\section*{Twisted Weyl metal: recovering the model from its spectrum and current}

\subsection*{Question}

A magnetic Weyl metal is modelled on a cubic lattice of assumed spacing $a=0.5$ nm. In axes attached to the material its two-band Hamiltonian is $H=H_0+H_\varepsilon$, with
\begin{equation}
H_0=\frac{\hbar v}{a}\left(\sin k_xa\,\sigma_x+\sin k_ya\,\sigma_y\right)+M\sigma_z ,
\end{equation}
\begin{equation}
M=t\left(2+\cos ba-\cos k_xa-\cos k_ya-\cos k_za\right),
\end{equation}
\begin{equation}
H_\varepsilon=-\lambda\sin k_za\left(\varepsilon_{xz}\sigma_x+\varepsilon_{yz}\sigma_y\right).
\end{equation}
Here $t,v>0$ and $0<ba<\pi$. The tensor $\varepsilon_{ij}=\frac12(\partial_iu_j+\partial_ju_i)$ is the strain of the displacement $\mathbf u$. Electrons have charge $-e$, and the energy zero is at the nodes.

The readings below are made up for this exercise and rounded as the output of a lattice calculation would be. The quoted errors are independent standard deviations and include the rounding.

\textbf{Unstrained crystal.} The nodes are separated along $z$ by $\Delta_z=4.06\pm0.02$ nm$^{-1}$.

\textbf{Uniform shear $\varepsilon_{xz}$.} The node at positive $k_z$ moves towards $+x$ and the other towards $-x$. Their separation along $x$ is $\Delta_x$, with error $0.002$ nm$^{-1}$ per reading.

\begin{tabular}{lccc}
$\varepsilon_{xz}$ & 0.01 & 0.02 & 0.03\\
$\Delta_x$ (nm$^{-1}$) & 0.059 & 0.114 & 0.174
\end{tabular}

\textbf{Twisted rod.} A rod of assumed radius $R=100$ nm along $z$ is twisted by an angle $\theta$ per length. $E_1$ is the lowest positive energy of the first Landau level, with error $0.2$ meV. The bulk current density $j$ is the change when the filling is raised from the nodes to an unknown chemical potential $\mu$ at zero temperature. It points along $-z$, and its magnitude has error $2$ A\,mm$^{-2}$.

\begin{tabular}{lccc}
$\theta$ (mm$^{-1}$) & 400 & 600 & 800\\
$E_1$ (meV) & 14.8 & 18.4 & 21.1\\
$|j|$ (A\,mm$^{-2}$) & 91 & 133 & 180
\end{tabular}

The zeroth Landau level crosses zero energy near each node. Its slope $dE/dk_z$ is $+0.172$ eV\,nm near $k_z=b$ and $+0.168$ eV\,nm near $k_z=-b$, each with error $0.003$ eV\,nm.

Find $b$, $\hbar v$, $t$, $\lambda$ and $\mu$, the dimensionless strain coupling $\beta$, and their errors. Find also the current carried by the boundary. Work to first order in strain and in momentum measured from the nodes.

\subsection*{(a) Nodes and the axial vector potential \hfill [5 marks]}

Without strain, a node requires $\sin k_xa=\sin k_ya=0$ and $M=0$. At $k_x=k_y=0$ this gives $k_z=\pm b$. If $k_xa$ or $k_ya$ equals $\pi$, then $M\ge t(1+\cos ba)>0$, so there are no further nodes.

Label the nodes by $\chi=\pm1$ and write $k_z=\chi b+q$. To first order $M=\chi wq$, where
\begin{equation}
w=ta\sin ba .
\end{equation}
At the node $\sin k_za=\chi\sin ba$. The Hamiltonian near it is therefore
\begin{equation}
H_\chi=\hbar v(\pi_x\sigma_x+\pi_y\sigma_y)+\chi wq\,\sigma_z,\qquad
\boldsymbol\pi=\mathbf k_\perp-\chi\mathbf a_5,
\end{equation}
\begin{equation}
\mathbf a_5=\kappa(\varepsilon_{xz},\varepsilon_{yz}),\qquad
\kappa=\frac{\lambda\sin ba}{\hbar v}=\beta b .
\end{equation}
The last equality defines $\beta$, so that $a_{5,i}=\beta\varepsilon_{ij}b_j$ for $i=x,y$ with $\mathbf b=b\hat{\mathbf z}$. The shift has opposite signs at the two nodes, which makes it an axial vector potential. Under uniform shear the nodes lie at $k_x=\pm\kappa\varepsilon_{xz}$, and
\begin{equation}
\Delta_x=2\kappa\,\varepsilon_{xz}.
\end{equation}

\subsection*{(b) Landau levels of the twisted rod \hfill [6 marks]}

The torsional displacement is $\mathbf u=\theta z(-y,x,0)$. Its nonzero strains are $\varepsilon_{xz}=-\theta y/2$ and $\varepsilon_{yz}=\theta x/2$, so
\begin{equation}
\mathbf a_5=\frac{\kappa\theta}{2}(-y,x),\qquad
\mathcal B=\partial_xa_{5,y}-\partial_ya_{5,x}=\kappa\theta .
\end{equation}
The field $\mathcal B$ is uniform. With $\mathbf k_\perp=-i\nabla_\perp$,
\begin{equation}
[\pi_x,\pi_y]=i\chi\mathcal B ,
\end{equation}
\begin{equation}
(\pi_x\sigma_x+\pi_y\sigma_y)^2=\pi_x^2+\pi_y^2-\chi\mathcal B\sigma_z .
\end{equation}
The shear data give $\kappa>0$, and $\theta>0$, hence $\mathcal B>0$. The operator $\pi_x^2+\pi_y^2$ has eigenvalues $(2m+1)\mathcal B$ with $m=0,1,\dots$ The right side of the last equation thus vanishes only for $m=0$ and $\sigma_z=\chi$. In that state the mass term is $\chi wq\cdot\chi$, and the zeroth level is
\begin{equation}
E_0=+wq\quad\text{for both }\chi .
\end{equation}
The remaining levels are
\begin{equation}
E_{n,\pm}=\pm\sqrt{2n(\hbar v)^2\mathcal B+w^2q^2},\qquad n\ge1 .
\end{equation}
The reading $E_1$ is the minimum of $E_{1,+}$, at $q=0$:
\begin{equation}
E_1=\hbar v\sqrt{2\kappa\theta}.
\end{equation}
The two slopes in the data are both positive, as this result requires. A true magnetic field would shift $\mathbf k_\perp$ equally at both nodes. The zero mode would then have the same $\sigma_z$ at both, and the slopes would have opposite signs.

\subsection*{(c) Bulk current \hfill [5 marks]}

For $\chi=+1$ the zero modes are proportional to $(x+iy)^me^{-\mathcal Br^2/4}$, and for $\chi=-1$ to their complex conjugates. The normalised densities add up to
\begin{equation}
\sum_{m=0}^{\infty}\frac{\mathcal B}{2\pi}\frac{(\mathcal Br^2/2)^m}{m!}e^{-\mathcal Br^2/2}=\frac{\mathcal B}{2\pi}
\end{equation}
states per area. Levels with $n\ge1$ are even in $q$, so their velocities at $q$ and $-q$ cancel. Each zeroth level has velocity $w/\hbar$, and raising the filling from zero to $\mu$ adds the states between $q=0$ and $q=\mu/w$. The two nodes together give
\begin{equation}
j=-2e\,\frac{\mathcal B}{2\pi}\int_0^{\mu/w}\frac{dq}{2\pi}\frac{w}{\hbar}
=-\frac{e\mu\kappa\theta}{2\pi^2\hbar}.
\end{equation}
The velocity $w/\hbar$ has cancelled. Since $j$ points along $-z$, $\mu$ is positive.

In magnetic units an electron couples through $\mathbf k+\chi e\mathbf A_5/\hbar$. Comparison with $\boldsymbol\pi$ gives $\mathbf A_5=-\hbar\mathbf a_5/e$ and $B_5=-\hbar\beta b\theta/e$, so that
\begin{equation}
j=\frac{e^2\mu B_5}{2\pi^2\hbar^2}.
\end{equation}

\subsection*{(d) Reduction of the readings \hfill [4 marks]}

Each series has the form $y_i=Ys_i$ with known $s_i$ and a common error $\sigma$. Minimising $\sum_i(y_i-Ys_i)^2$ gives
\begin{equation}
Y=\frac{\sum_is_iy_i}{\sum_is_i^2},\qquad
\delta Y=\frac{\sum_is_i\,\delta y_i}{\sum_is_i^2},\qquad
\sigma_Y=\frac{\sigma}{\sqrt{\sum_is_i^2}} .
\end{equation}
The third relation follows from the second, because independent errors add in squares.

For the shear series take $s_i=\varepsilon_{xz}$, so $Y=2\kappa$. For the twisted rod use the reference twist $\theta_r=600$ mm$^{-1}$. Then $s_i=\sqrt{\theta_i/\theta_r}$ for $E_1$ and $s_i=\theta_i/\theta_r$ for $|j|$. The fitted values at $\theta_r$ are called $E_r$ and $j_r$. The slope $w$ is the mean of its two readings, and its error is that of one reading divided by $\sqrt2$. The results are
\begin{equation}
\kappa=2.89\pm0.03\ \text{nm}^{-1},\qquad
E_r=18.28\pm0.12\ \text{meV},
\end{equation}
\begin{equation}
j_r=134.6\pm1.1\ \text{A\,mm}^{-2},\qquad
w=0.170\pm0.002\ \text{eV\,nm}.
\end{equation}
All nine tabulated readings lie within their quoted errors of the fitted relations.

\subsection*{(e) Inversion \hfill [5 marks]}

The unstrained nodes give $b=\Delta_z/2$. The other relations are solved in the order
\begin{equation}
\beta=\frac{\kappa}{b},\qquad
\hbar v=\frac{E_r}{\sqrt{2\kappa\theta_r}},\qquad
\mu=\frac{2\pi^2\hbar j_r}{e\kappa\theta_r},
\end{equation}
\begin{equation}
t=\frac{w}{a\sin ba},\qquad
\lambda=\frac{\hbar v\,\kappa}{\sin ba}=\frac{E_r}{\sin ba}\sqrt{\frac{\kappa}{2\theta_r}} .
\end{equation}
The shear readings are needed to separate $v$ from $\kappa$. The Landau energies alone fix $v^2\kappa$, and the current alone fixes $\mu\kappa$.

Only the zeroth level crosses the inferred chemical potential, which lies in the gap between zero energy and the minimum of $E_{1,+}$; the levels with $n\ge1$ are even in $q$. The curves are the Landau levels with $n\le2$ near either node, at the reference twist $\theta_r=600$ mm$^{-1}$, with the fitted $E_r=18.28$ meV and $w=0.170$ eV\,nm. The horizontal line marks $\mu=6.30$ meV.

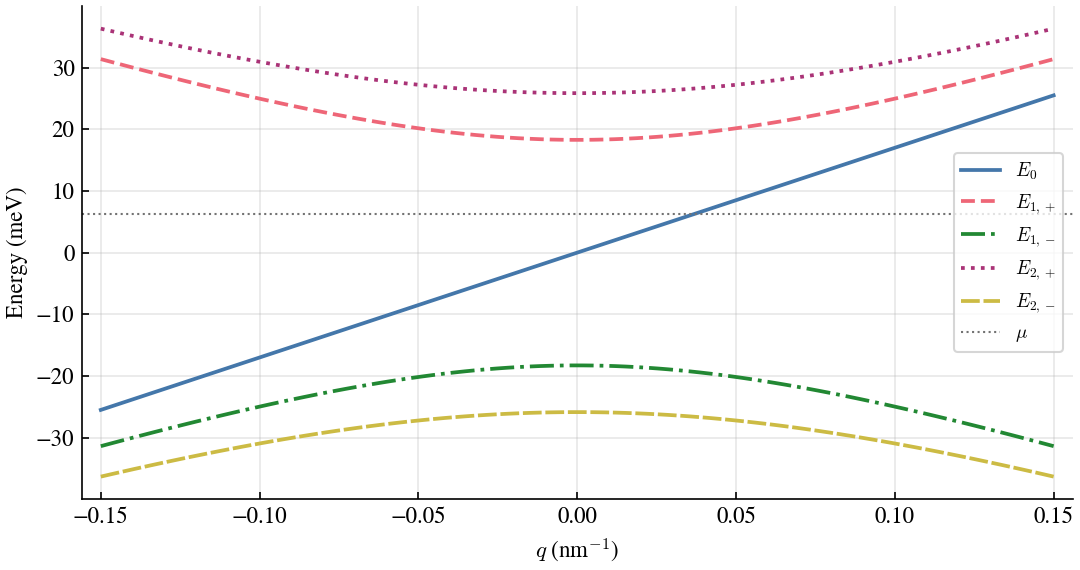

\subsection*{(f) Propagation of errors \hfill [6 marks]}

Let $r_X=\sigma_X/|X|$ be the relative error of $X$. The reduced data $\kappa,b,E_r,j_r,w$ come from separate readings and are independent. For small errors the logarithms of the solutions give
\begin{equation}
\frac{\delta v}{v}=\frac{\delta E_r}{E_r}-\frac12\frac{\delta\kappa}{\kappa},\qquad
\frac{\delta\mu}{\mu}=\frac{\delta j_r}{j_r}-\frac{\delta\kappa}{\kappa},\qquad
\frac{\delta\beta}{\beta}=\frac{\delta\kappa}{\kappa}-\frac{\delta b}{b},
\end{equation}
\begin{equation}
\frac{\delta t}{t}=\frac{\delta w}{w}-c\,\frac{\delta b}{b},\qquad
\frac{\delta\lambda}{\lambda}=\frac{\delta E_r}{E_r}+\frac12\frac{\delta\kappa}{\kappa}-c\,\frac{\delta b}{b},
\end{equation}
where $c=ba\cot ba=0.630$ comes from the derivative of $\ln\sin ba$. Squaring and averaging removes the cross terms between independent data:
\begin{equation}
r_v^2=r_E^2+\tfrac14r_\kappa^2,\qquad
r_\mu^2=r_j^2+r_\kappa^2,\qquad
r_\beta^2=r_\kappa^2+r_b^2,
\end{equation}
\begin{equation}
r_t^2=r_w^2+c^2r_b^2,\qquad
r_\lambda^2=r_E^2+\tfrac14r_\kappa^2+c^2r_b^2 .
\end{equation}

The inferred parameters are:

\begin{tabular}{lccl}
Parameter & Value & Error & Unit\\
$b$ & 2.03 & 0.01 & nm$^{-1}$\\
$\beta$ & 1.42 & 0.01 & \\
$\hbar v$ & 0.310 & 0.002 & eV\,nm\\
$t$ & 0.400 & 0.005 & eV\\
$\lambda$ & 1.056 & 0.009 & eV\\
$\mu$ & 6.30 & 0.08 & meV
\end{tabular}

The relative error of $\lambda$ is $0.84$\%. A candidate who inserts $v$ and $\kappa$ into $\lambda=\hbar v\kappa/\sin ba$ as if they were independent obtains $1.3$\%. That is too large, because an upward error in $\kappa$ lowers the inferred $v$ and half of its effect on the product is removed.

The errors of $v$ and $\mu$ are correlated too. Both contain $\delta\kappa$ with the same sign, and their correlation coefficient is
\begin{equation}
\rho_{v\mu}=\frac{r_\kappa^2}{2r_vr_\mu}=0.44.
\end{equation}
In the combination
\begin{equation}
\frac{\mu}{(\hbar v)^2}=\frac{4\pi^2\hbar j_r}{eE_r^2}=0.0653\pm0.0010\ \text{eV}^{-1}\text{nm}^{-2}
\end{equation}
$\kappa$ cancels. Its relative error is $\sqrt{r_j^2+4r_E^2}$, with no contribution from the shear readings.

For $\mu$ the shear readings contribute more to the error than the current readings do, since $r_\kappa=0.93$\% and $r_j=0.83$\%. For $v$ the Landau energies contribute more, since $r_E=0.63$\% exceeds $r_\kappa/2$.

\subsection*{(g) Field strength and boundary current \hfill [5 marks]}

At the reference twist the inferred field has magnitude
\begin{equation}
|B_5|=\frac{\hbar\kappa\theta_r}{e}=1.14\ \text{T}.
\end{equation}
The length $1/\sqrt{\kappa\theta}$ is largest at the smallest twist, where it equals $29.4$ nm. This is less than a third of the rod radius.

The torsional strains do not depend on $z$, so $k_z$ is conserved. Number the levels $E_\nu(k_z)$ of the whole rod by energy. They are continuous and have period $2\pi/a$. Let $f$ be the Fermi function and $G$ a function with $G'(E)=f(E)$. The total equilibrium current is
\begin{equation}
I=-\frac{e}{2\pi\hbar}\sum_\nu\int_{-\pi/a}^{\pi/a}dk_z\,\frac{dE_\nu}{dk_z}f(E_\nu)
=-\frac{e}{2\pi\hbar}\sum_\nu\Big[G(E_\nu)\Big]_{-\pi/a}^{\pi/a}=0 .
\end{equation}
This holds at both fillings, hence also for the change between them. The boundary must therefore carry a current opposite to that of the bulk.

The axial field shows the same balance. Let the coupling fall to zero across a thin rim, so that $\mathbf a_5=0$ outside. By Stokes's theorem the integral of $\mathcal B$ over a cross-section containing the rim is zero. The interior contributes $\pi R^2\kappa\theta$, and the rim contributes $-\pi R^2\kappa\theta$: there the axial field is reversed.

Taking the bulk density uniform up to the thin rim, the boundary current per length of circumference is
\begin{equation}
\frac{\pi R^2j_r}{2\pi R}=\frac{j_rR}{2}=6.73\ \text{A\,m}^{-1}
\end{equation}
at $\theta_r$. It points along $+z$, against the bulk current.